# The Hund term of an $l^n$ configuration in closed form

## The result

Consider $n$ electrons in one subshell of orbital quantum number $l$, outside closed subshells. The subshell has $g=2l+1$ orbitals and holds up to $2g$ electrons. Define

$$\nu=\min(n,\;4l+2-n),$$

which counts the electrons up to half filling and the empty places, or holes, beyond it.

A *term* ${}^{2S+1}L$ is a set of $(2S+1)(2L+1)$ states with total spin $S$ and total orbital angular momentum $L$, labelled by the projections $M_S$ and $M_L$. The letters S, P, D, F, G, H, I stand for $L=0,1,\dots,6$. The *Hund term* is the term of highest $S$ and, among the terms of that spin, highest $L$. We derive three statements about it.

First, it occurs once in the configuration, with

$$S=\frac{\nu}{2},\qquad L=\frac{\nu\,(2l+1-\nu)}{2}. \tag{1}$$

Second, its component with $M_L=L$ and $M_S=S$ is a single Slater determinant $D$. Third, its energy is the single diagonal element $\langle D|H|D\rangle$.

Route 1 obtains these statements by filling orbitals and applying ladder operators. Route 2 obtains them by factorising an antisymmetric polynomial. The worked case is a free oxygen atom, as in an oxygen process plasma, taken in the configuration $1s^2\,2s^2\,2p^4$. For this case we also prove that the Hund term is the lowest term of the configuration.

## Model and conventions

Angular momenta are measured in units of $\hbar$. The orbitals of the subshell are $u(r)\,Y_{lm}(\theta,\phi)/r$, with $m=-l,\dots,l$ and Condon–Shortley phases. They share one real radial function $u$, normalised by $\int_0^\infty u^2\,dr=1$. Each orbital combines with spin up or spin down to give a spin-orbital, written $m^+$ or $m^-$.

The *configuration space* consists of the antisymmetric $n$-electron states built from these $2g$ spin-orbitals, and its dimension is $\binom{2g}{n}$. The Hamiltonian is nonrelativistic and spin-independent, with a fixed nucleus and no external field. By energies we mean the eigenvalues of this Hamiltonian restricted to the configuration space.

The closed subshells carry no angular momentum. The kinetic energy, the nuclear attraction and the direct and exchange interactions with the closed subshells are spin-independent, rotationally invariant one-electron operators. They therefore take the same value in every spin-orbital of the open subshell. Together with the energy of the closed subshells they add up to a constant $E_0$, so that

$$H=E_0+\sum_{i<j}v_{ij},\qquad v_{ij}=\frac{e^2}{4\pi\varepsilon_0\,r_{ij}}. \tag{2}$$

Expand $1/r_{12}$ in Legendre polynomials $P_k$ of the angle $\theta_{12}$ between the two position vectors, and integrate over the radii. Within the subshell this gives

$$v_{12}=\sum_k F^{(k)}P_k(\cos\theta_{12}),\qquad F^{(k)}=\frac{e^2}{4\pi\varepsilon_0}\iint u^2(r_1)\,u^2(r_2)\,\frac{r_<^k}{r_>^{k+1}}\,dr_1\,dr_2. \tag{3}$$

Here $r_<$ and $r_>$ are the smaller and the larger radius. Parity and the triangle rule for angular momenta restrict $k$ to $0,2,\dots,2l$. Each Slater integral $F^{(k)}$ is positive, because its integrand is non-negative and does not vanish identically. For a $p$ subshell we abbreviate $f=F^{(2)}/25$.

Both routes use the raising and lowering operators $L_\pm=L_x\pm iL_y$ and $S_\pm=S_x\pm iS_y$, which obey

$$\mathbf L^2=L_-L_++L_z(L_z+1),\qquad \mathbf S^2=S_-S_++S_z(S_z+1). \tag{4}$$

By (4), a state of definite $M_L$ that is annihilated by $L_+$ has $L=M_L$, and the same holds for spin. The Hamiltonian (2) commutes with every component of $\mathbf L$ and $\mathbf S$, so all states of a term share one energy.

## Route 1: determinants and ladder operators

### Maximise the spin projection

A Slater determinant is the normalised antisymmetrised product of $n$ different spin-orbitals, and we write it by listing them between bars. The determinants form an orthonormal basis of the configuration space. Each is an eigenstate of $L_z$ and $S_z$. With $a$ spins up and $b=n-a$ spins down,

$$M_L=\sum_i m_i,\qquad M_S=\frac{a-b}{2}.$$

The Pauli principle allows at most $g$ electrons of one spin direction. The largest $M_S$ is therefore reached with

$$(a,b)=\begin{cases}(n,\,0), & n\le g,\\ (g,\,n-g), & n>g.\end{cases} \tag{5}$$

The first case gives $M_S=n/2$, and the second gives $M_S=(2g-n)/2$. Both equal $\nu/2$.

### Maximise the orbital projection

Keep $a$ and $b$ fixed at these values. Electrons of equal spin must have different $m$, while the two spin directions place no restriction on each other. The sum of $p$ different values of $m$ is largest for the choice $l,\,l-1,\dots,\,l-p+1$, where it equals

$$\Lambda(p)=\sum_{j=0}^{p-1}(l-j)=pl-\frac{p(p-1)}{2}=\frac{p\,(g-p)}{2}. \tag{6}$$

Any other choice leaves an empty orbital above an occupied one. Moving the electron up would increase the sum, so the maximising choice is unique.

For $n\le g$ the largest orbital projection is $\Lambda(n)=\Lambda(\nu)$. For $n>g$ the spin-up set is full and contributes $\Lambda(g)=0$. The spin-down set then holds $n-g=g-\nu$ electrons and contributes $\Lambda(g-\nu)$, which equals $\Lambda(\nu)$ by (6). In both cases one determinant,

$$D=\big|\,l^+,\dots,(l-a+1)^+,\;l^-,\dots,(l-b+1)^-\big|, \tag{7}$$

has $M_S=\nu/2$ and $M_L=\nu(g-\nu)/2$, and no other determinant has this pair of values. For $b=0$ the spin-down list is empty.

### Identify the term

The operator $S_+$ raises $M_S$ by one. The configuration space contains no state with $M_S$ above $\nu/2$, so $S_+D=0$. The operator $L_+$ raises $M_L$ by one and leaves $M_S$ unchanged. No state with $M_S=\nu/2$ has a larger $M_L$ than $D$, so $L_+D=0$.

By (4), $D$ is an eigenstate of $\mathbf S^2$ and $\mathbf L^2$ with the quantum numbers (1). Repeated application of $L_-$ and $S_-$ generates the rest of its term.

Three possibilities remain to be excluded. A term of higher spin would contain a state with $M_S>\nu/2$. A term of the same spin and higher $L$ would contain a state with $M_S=\nu/2$ and $M_L>\Lambda(\nu)$. A second term with the same $S$ and $L$ would supply a second independent state with the projections of $D$. The two maximisations rule out all three, so $D$ belongs to the Hund term and that term occurs once.

### Read off the energy

Since $H$ commutes with $L_z$ and $S_z$, the state $HD$ has the same projections as $D$. The states with these projections form a space of dimension one. Hence $HD$ is a multiple of $D$, and

$$E=\langle D|H|D\rangle. \tag{8}$$

The Slater–Condon rule for a determinant of orthonormal spin-orbitals expresses this element as a sum over pairs. Every pair contributes a direct integral $J$, and every pair of equal spin also contributes an exchange integral $K$ with a minus sign:

$$E=E_0+\sum_{i<j}\Big[J(m_i,m_j)-\delta_{\sigma_i\sigma_j}K(m_i,m_j)\Big]. \tag{9}$$

Here $\sigma_i$ is the spin direction, $J(m,m')=\langle mm'|v_{12}|mm'\rangle$ and $K(m,m')=\langle mm'|v_{12}|m'm\rangle$. Inserting the addition theorem of the spherical harmonics in (3) gives

$$J(m,m')=\sum_k c_k(m,m)\,c_k(m',m')\,F^{(k)},\qquad K(m,m')=\sum_k c_k(m,m')^2\,F^{(k)},$$

with the angular coefficients

$$c_k(m,m')=\sqrt{\frac{4\pi}{2k+1}}\int Y_{lm}^*\,Y_{k,m-m'}\,Y_{lm'}\,d\Omega.$$

### Oxygen by Route 1

For $2p^4$ we have $l=1$, $g=3$ and $\nu=2$. Three electrons fill the spin-up orbitals, and the fourth enters $m=1$ with spin down:

$$D=|\,1^+,\,0^+,\,-1^+,\,1^-|.$$

This determinant has $M_S=1$ and $M_L=1$, so the Hund term is ${}^3P$.

For $k=0$, orthonormality gives $c_0(m,m')=\delta_{mm'}$. The diagonal coefficient $c_2(m,m)$ is the average of $(3\cos^2\theta-1)/2$ over $|Y_{1m}|^2$. The average of $\cos^2\theta$ is $3/5$ for $m=0$ and $1/5$ for $m=\pm1$, so $c_2(0,0)=2/5$ and $c_2(\pm1,\pm1)=-1/5$. The off-diagonal integrals give $c_2(\pm1,0)^2=3/25$ and $c_2(1,-1)^2=6/25$. The six pairs in $D$ then contribute as follows.

| Pair | Direct part | Exchange part | Contribution |
|---|---|---|---|
| $1^+,\,0^+$ | $F^{(0)}-2f$ | $3f$ | $F^{(0)}-5f$ |
| $1^+,\,-1^+$ | $F^{(0)}+f$ | $6f$ | $F^{(0)}-5f$ |
| $0^+,\,-1^+$ | $F^{(0)}-2f$ | $3f$ | $F^{(0)}-5f$ |
| $1^+,\,1^-$ | $F^{(0)}+f$ | none | $F^{(0)}+f$ |
| $0^+,\,1^-$ | $F^{(0)}-2f$ | none | $F^{(0)}-2f$ |
| $-1^+,\,1^-$ | $F^{(0)}+f$ | none | $F^{(0)}+f$ |

Adding the last column gives

$$E({}^3P)=E_0+6F^{(0)}-15f. \tag{10}$$

## Route 2: polynomials and exchange symmetry

This route starts from a general antisymmetric wavefunction, with no orbital occupations assigned. It takes no result from Route 1.

### Represent the orbitals by powers

Introduce a bookkeeping variable $z$, which is not a spatial coordinate, and make the correspondence

$$Y_{lm}\;\longleftrightarrow\;\binom{2l}{l-m}^{1/2}z^{\,l-m}.$$

An arbitrary orbital of the subshell becomes a polynomial of degree at most $2l$. The one-electron angular momentum operators become

$$l_z=l-z\,\partial_z,\qquad l_+=\partial_z,\qquad l_-=2l\,z-z^2\partial_z. \tag{11}$$

To verify this, apply them to the monomial that represents $Y_{lm}$. The first returns it multiplied by $m$. The other two return the monomials for $m\pm1$, multiplied by $\sqrt{(l\mp m)(l\pm m+1)}$. These are the matrix elements of angular momentum in the Condon–Shortley convention.

### Factorise the wavefunction

Take any state of definite $M_S$, and put $a=n/2+M_S$ and $b=n/2-M_S$. Expand the state in products of one-electron spin functions, each of which has $a$ spins up and $b$ spins down. Let $\Phi$ be the orbital function that multiplies the product in which the first $a$ electrons have spin up.

Every other spin product is a permutation of this one, so antisymmetry fixes its coefficient once $\Phi$ is known. In the representation (11), $\Phi$ is a polynomial in variables $z_1,\dots,z_a$ for the spin-up electrons and $w_1,\dots,w_b$ for the spin-down electrons. It has degree at most $2l$ in each variable, and it changes sign when two $z$ or two $w$ are exchanged. Conversely, each polynomial with these properties defines one state.

Because of the sign change, $\Phi$ vanishes when $z_i=z_j$. By the factor theorem it is divisible by $z_j-z_i$, and likewise by $w_j-w_i$. These differences are distinct irreducible factors, so their product divides $\Phi$:

$$\Phi=\Delta_a(z)\,\Delta_b(w)\,Q(z,w),\qquad \Delta_a(z)=\prod_{1\le i<j\le a}(z_j-z_i). \tag{12}$$

An empty product equals one. The quotient $Q$ is a polynomial that is symmetric in the $z$ and symmetric in the $w$.

### Bound the spin by the degree in one variable

The factor $\Delta_a$ has degree $a-1$ in each $z_i$, while $\Phi$ has degree at most $2l$. A nonzero $\Phi$ therefore requires $a\le g$, and in the same way $b\le g$. When both conditions hold, the choice $Q=1$ gives an allowed state.

Since $2M_S=2a-n$, the condition $a\le g$ reads $2M_S\le 2g-n$. Since $2M_S=n-2b$, the condition $b\ge0$ reads $2M_S\le n$. The largest projection, and hence the highest spin in the configuration, is

$$S=\tfrac12\min(n,\,2g-n)=\frac{\nu}{2}. \tag{13}$$

### Bound the orbital momentum by the total degree

Sum $l_z$ from (11) over the electrons. By Euler's theorem on homogeneous functions, a homogeneous polynomial of total degree $d$ has $M_L=nl-d$. If $Q$ has total degree $q\ge0$, then (12) gives

$$d=\frac{a(a-1)}{2}+\frac{b(b-1)}{2}+q.$$

Use $a+b=n$ and $a^2+b^2=n^2/2+2M_S^2$ to eliminate $a$ and $b$. The result is

$$M_L=\frac{n(2g-n)}{4}-M_S^2-q. \tag{14}$$

At a given $M_S\ge0$, the largest $M_L$ requires $q=0$. Then $Q$ is a constant, and the state is unique up to normalisation:

$$\Phi_0=\Delta_a(z)\,\Delta_b(w).$$

The operator $L_+$ is the sum of the derivatives with respect to all the variables, so it generates a common shift of them. The polynomial $\Phi_0$ is built from differences and is unchanged by such a shift. Hence $L_+\Phi_0=0$, and the state has $L=M_L$.

Applying $S_+$ to this state would give one with the same $M_L$ and with spin projection $M_S+1$. By (14) that state would need $q=-(2M_S+1)$, which is negative. Thus $S_+$ annihilates the state, and $S=M_S$.

Every term of spin $S$ has a component with $M_S=S$ and $M_L=L$, and this component obeys (14). For each allowed spin, the highest orbital angular momentum is therefore

$$L_{\max}(S)=\frac{n(4l+2-n)}{4}-S^2, \tag{15}$$

and the term that reaches it occurs once. The product $n(2g-n)$ is unchanged by $n\to2g-n$, so it equals $\nu(2g-\nu)$. Inserting the highest spin (13) gives

$$L=\frac{\nu(2g-\nu)}{4}-\frac{\nu^2}{4}=\frac{\nu(g-\nu)}{2},$$

which completes the second derivation of (1).

How does the orbital angular momentum of the Hund term change as electrons or holes are added? The plot shows $L$ from (1) against $\nu/(2l+1)$ for $l=1$, 2 and 3, with markers at the whole values of $\nu$, which are the actual configurations. Each parabola vanishes for an empty or full subshell (left end) and at half filling (right end), and its highest markers, at $\nu=l$ and $\nu=l+1$, have $L=l(l+1)/2$.

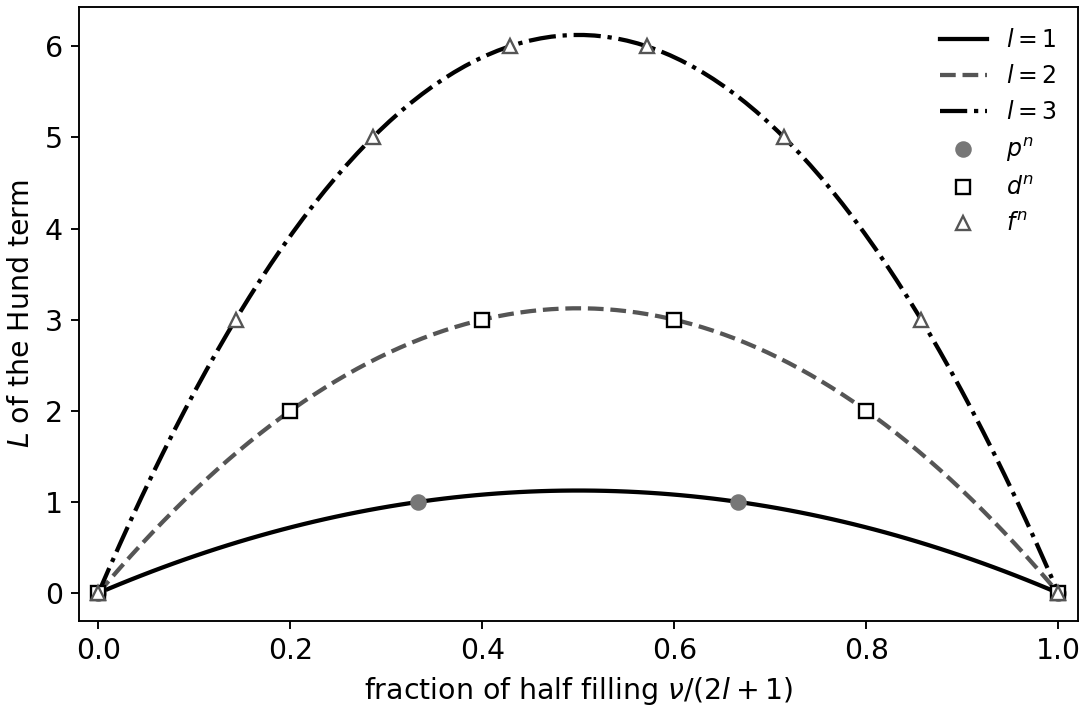

### Recover the determinant and its energy

Vandermonde's identity states that

$$\Delta_a(z)=\det\big[z_i^{\,j-1}\big]_{i,j=1}^{a}.$$

The powers $z^0,\dots,z^{a-1}$ represent the orbitals $m=l,\dots,l-a+1$, and the same reading applies to $\Delta_b(w)$. Now take the Slater determinant with these spin-up and spin-down orbitals. Its coefficient for the spin product with the first $a$ spins up is a block determinant, proportional to $\Delta_a(z)\Delta_b(w)$. That coefficient fixes the whole state, so $\Phi_0$ represents a single Slater determinant.

The Hamiltonian preserves $S$, $L$, $M_S$ and $M_L$, and the term occurs once. It therefore maps this determinant onto a multiple of itself, and the energy is its diagonal element.

### Evaluate the energy from operators

For a $p$ subshell the energy can be found without the coefficients $c_k$. Use the Cartesian orbitals $\sqrt{3/4\pi}\,\hat r_\alpha$, where $\hat r_\alpha$ is one of the three components of the radial unit vector. The spherical average of a product of four components is

$$\overline{\hat r_\alpha\hat r_\beta\hat r_\gamma\hat r_\eta}=\tfrac1{15}\big(\delta_{\alpha\beta}\delta_{\gamma\eta}+\delta_{\alpha\gamma}\delta_{\beta\eta}+\delta_{\alpha\eta}\delta_{\beta\gamma}\big).$$

Isotropy and symmetry in the indexes fix the form, and $\hat r^2=1$ fixes the prefactor. Apply this average to each electron in $\cos^2\theta_{12}=(\hat{\mathbf r}_1\cdot\hat{\mathbf r}_2)^2$. Between the pair states $\langle\alpha\beta|$ and $|\alpha'\beta'\rangle$ the result is the matrix

$$\cos^2\theta_{12}=\frac{7+2X+2T}{25},\qquad X=\delta_{\alpha\beta'}\delta_{\beta\alpha'},\qquad T=\delta_{\alpha\beta}\delta_{\alpha'\beta'}.$$

A plain number here multiplies the unit matrix, and $X$ exchanges the two orbitals. It follows that $P_2(\cos\theta_{12})=(-2+3X+3T)/25$.

In the same basis, $(l_\gamma)_{\alpha\alpha'}=-i\epsilon_{\gamma\alpha\alpha'}$, with $\epsilon$ the Levi-Civita symbol. Contracting two such symbols gives $\mathbf l_1\cdot\mathbf l_2=X-T$. Eliminating $T$ turns (3) into

$$v_{12}=F^{(0)}+f\,\big(-2+6X-3\,\mathbf l_1\cdot\mathbf l_2\big).$$

The operator that exchanges two spins is $\tfrac12+2\,\mathbf s_1\cdot\mathbf s_2$, since this equals $+1$ on the triplet and $-1$ on the singlet. Exchanging both the orbitals and the spins reverses the sign of an electronic state. On such states $X=-\tfrac12-2\,\mathbf s_1\cdot\mathbf s_2$, and therefore

$$v_{12}=F^{(0)}-f\,\big(5+12\,\mathbf s_1\cdot\mathbf s_2+3\,\mathbf l_1\cdot\mathbf l_2\big).$$

Squaring $\mathbf S=\sum_i\mathbf s_i$ and $\mathbf L=\sum_i\mathbf l_i$ gives the sums over pairs:

$$\sum_{i<j}\mathbf s_i\cdot\mathbf s_j=\tfrac12\Big[S(S+1)-\tfrac34n\Big],\qquad \sum_{i<j}\mathbf l_i\cdot\mathbf l_j=\tfrac12\big[L(L+1)-2n\big].$$

There are $n(n-1)/2$ pairs, so every term of $p^n$ has the energy

$$E=E_0+\frac{n(n-1)}{2}F^{(0)}+f\Big[\tfrac52\,n(4-n)-6S(S+1)-\tfrac32L(L+1)\Big]. \tag{16}$$

### Oxygen by Route 2

For $2p^4$, equation (13) gives $S=1$, and (15) reads $L_{\max}=2-S^2$. The Hund term is again ${}^3P$. Its polynomial is $(z_2-z_1)(z_3-z_1)(z_3-z_2)$, of total degree 3, so $M_L=4-3=1$. With $n=4$ and $S=L=1$, the bracket in (16) is $0-12-3=-15$, in agreement with (10).

For $S=0$, equation (15) gives a ${}^1D$ term. The ${}^3P$ and ${}^1D$ terms account for $9+5$ of the $\binom64=15$ states. The one remaining state forms a term by itself and must be ${}^1S$. Equation (16) then gives

$$E({}^1D)-E({}^3P)=6f,\qquad E({}^1S)-E({}^3P)=15f. \tag{17}$$

Since $f>0$, the Hund term is the lowest term of $2p^4$ for any radial function $u$.

## Terms and model energies

Equation (1) gives the following Hund terms. Each column applies both to $\nu$ electrons and to $\nu$ holes.

| $\nu$ | 1 | 2 | 3 | 4 | 5 | 6 | 7 |
|---|---|---|---|---|---|---|---|
| $l=1$ | ${}^2P$ | ${}^3P$ | ${}^4S$ | | | | |
| $l=2$ | ${}^2D$ | ${}^3F$ | ${}^4F$ | ${}^5D$ | ${}^6S$ | | |
| $l=3$ | ${}^2F$ | ${}^3H$ | ${}^4I$ | ${}^5I$ | ${}^6H$ | ${}^7F$ | ${}^8S$ |

To put a scale on (17), assume the model radial function

$$u^2(r)=\frac{(2\zeta/a_0)^5}{4!}\,r^4e^{-2\zeta r/a_0},$$

with $a_0$ the Bohr radius and an assumed exponent $\zeta$ = 2. In (3), substitute $r_<=t\,r_>$, integrate over $r_>$, and double the result to cover both orderings of the radii. With the Hartree energy $E_h=e^2/(4\pi\varepsilon_0a_0)$,

$$F^{(k)}=\frac{4\cdot8!}{(4!)^2}\,\zeta E_h\int_0^1\frac{t^{4+k}}{(1+t)^9}\,dt,\qquad F^{(0)}=\frac{93}{256}\,\zeta E_h,\qquad F^{(2)}=\frac{45}{256}\,\zeta E_h.$$

The model values are $F^{(0)}$ = 19.8 eV, $F^{(2)}$ = 9.57 eV and $f$ = 0.383 eV. The energies below rest on the assumed radial function and are those of the model atom.

| Term | States | $E-E_0$ | $E-E_0$ (eV) | Height above ${}^3P$ (eV) |
|---|---|---|---|---|
| ${}^3P$ | 9 | $6F^{(0)}-15f$ | 112.88 | 0 |
| ${}^1D$ | 5 | $6F^{(0)}-9f$ | 115.18 | 2.30 |
| ${}^1S$ | 1 | $6F^{(0)}$ | 118.62 | 5.74 |

## What each route assumes

**Both routes** assume one open subshell, one radial function for all its orbitals, and antisymmetry under electron exchange. These premises give the quantum numbers (1) and the single determinant without any reference to the Hamiltonian. The energy statement adds that $H$ is restricted to the configuration space and commutes with $\mathbf L$ and $\mathbf S$, which is the premise of $LS$ coupling.

**Route 1** uses the determinants as a complete basis and imposes antisymmetry as a rule on occupations. It treats the two sides of half filling separately and joins them through $\Lambda(g-\nu)=\Lambda(\nu)$. Its proof that $D$ is an eigenstate uses the conservation of $L_z$ and $S_z$, and the ladder operators extend the energy to the rest of the term. The pair sum (9) assumes orthonormal spin-orbitals and a two-electron interaction, and it holds for every $l$.

**Route 2** uses the polynomial form (11) of angular momentum and imposes antisymmetry as divisibility. The symmetry between electrons and holes follows from the factor $n(2g-n)$, and the determinant follows from Vandermonde's identity. Equations (11) to (15) hold for every $l$. The energy formula (16) adds the premise $l=1$, through the Cartesian orbitals, and in return covers every term of $p^n$.

**The order of the terms** is a separate statement from (1). For $2p^4$ it follows from (17) and the positivity of $F^{(2)}$. For a general $l^n$, identifying the term (1) with the ground term takes Hund's first two rules as a further premise: the lowest term has the highest spin and, at that spin, the highest orbital angular momentum.